# Adsorbate-induced segregation: hollow sites need an ensemble

**Model.** The (111) top layer of a Cu–Pt contact film exchanges atoms with a bulk of fixed Pt fraction $x$. A = Cu, B = Pt; $x_s$ is the Pt fraction of the top layer.

- $\Delta G_0$: free energy of moving one B from bulk to clean surface in exchange for one A, without mixing entropy, independent of composition. Let $g=e^{\Delta G_0/kT}>1$.
- Ideal gas at pressure $p$, in adsorption equilibrium. Each atom $i$ offers one top site with Langmuir constant $K_i$.
- Hollow sites form a $\sqrt3\times\sqrt3$ set, so each surface atom borders one of them and the layer divides into trimers. A hollow binds, with constant $K_h$, if all three atoms are Cu; its adsorbate then blocks their top sites.
- No other interactions.

Assumed parameters: $\Delta G_0$ = 0.05 eV, $K_A$ = 1 Pa⁻¹, $K_B$ = 10 Pa⁻¹, $K_h$ = 3 Pa⁻¹. Conditions: $T$ = 500 K, $x$ = 0.5.

**Task.** Find the reversal pressure, where $x_s=x$.

## Wrong attempt

1. Three Cu atoms share a hollow, so give each Cu atom one third of it: $K_A\to K_A+K_h/3$.
2. Sum over the occupancy of each atom:
$$\frac{x_s}{1-x_s}=\frac{x}{1-x}\,\frac1g\,\frac{1+K_Bp}{1+(K_A+K_h/3)p}$$
3. Set $x_s=x$:
$$p_{\text{wrong}}=\frac{g-1}{K_B-g(K_A+K_h/3)}$$

This gives 0.606 Pa, which is wrong.

## Symptom

On pure Cu, line 1 implies this mean number of adsorbates per hollow:
$$\frac{K_hp}{1+(K_A+K_h/3)p}\;\xrightarrow{p\to\infty}\;\frac{K_h}{K_A+K_h/3}$$
The limit is 1.50, but a hollow holds at most one.

## Faulty line

Line 1. The hollow belongs to an ensemble of three atoms, not to each atom separately. Line 1 even gives a single Cu atom beside two Pt atoms a hollow weight $K_hp/3$, where the model allows none.

## Mended derivation

Let $a=1+K_Ap$, $b=1+K_Bp$ and $z=\dfrac{x}{(1-x)g}$. Sum over the composition and occupancy of one trimer:
$$\Xi=\sum_{n=0}^{3}\binom3n z^n a^{3-n}b^n+K_hp=(a+zb)^3+K_hp$$

The Pt fraction follows:
$$x_s=\frac z3\frac{\partial\ln\Xi}{\partial z}=\frac{zb\,(a+zb)^2}{(a+zb)^3+K_hp}$$

For $K_h=0$ this is the top-site law
$$\frac{x_s}{1-x_s}=\frac{x}{1-x}\,e^{-\Delta G_0/kT}\,\frac{1+K_Bp}{1+K_Ap},$$
with reversal at $p_{\text{top}}=(g-1)/(K_B-gK_A)$.

For $K_h>0$, setting $x_s=x$ gives $(a+zb)^2(b-ga)=gK_hp$, or
$$\boxed{(a+zb)^2\left[K_B-gK_A-\frac{g-1}{p}\right]=gK_h}$$

- The right side is positive, so the bracket must be too. This requires $K_B/K_A>g$.
- If $K_B/K_A>g$, the left side rises from 0 at $p_{\text{top}}$ without bound. There is then one reversal pressure, and it lies above $p_{\text{top}}$.
- The attempt has 3 in place of $(a+zb)^2$. It therefore demands $K_B/(K_A+K_h/3)>g$, a stricter condition than the correct one.

## Size of the error

| Treatment | Reversal pressure (Pa) |
|---|---|
| top sites alone | 0.322 |
| hollow with its ensemble | 0.386 |
| wrong attempt | 0.606 |

At the mended reversal $(a+zb)^2$ = 8.46, not 3. The attempt overstates the model's reversal pressure by a factor of 1.57. At $p_{\text{wrong}}$ the mended law gives $x_s$ = 0.561, so the surface is already enriched in Pt.

Setting $x_s=x$ picks out the pressure at which each treatment's curve of $x_s$ against $p$ crosses the horizontal line of the bulk fraction, here for $T$ = 500 K, $x$ = 0.5 and the assumed parameters above. At the low-pressure end the mended curve runs with the wrong one, but at high pressure it joins the curve for top sites alone, while the wrong attempt stays well below both.

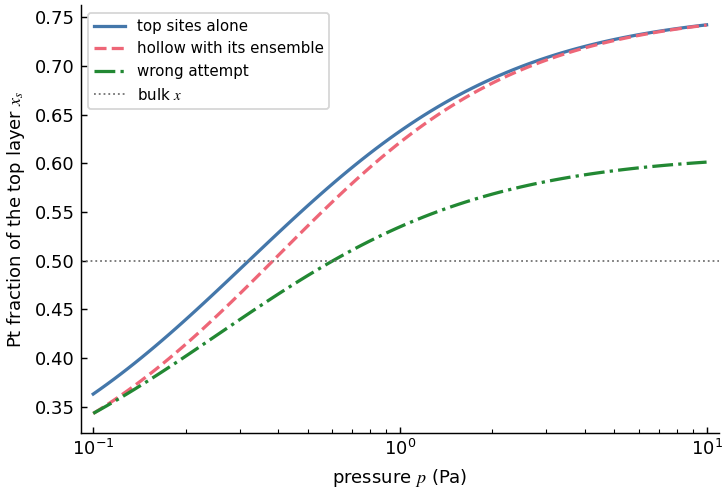

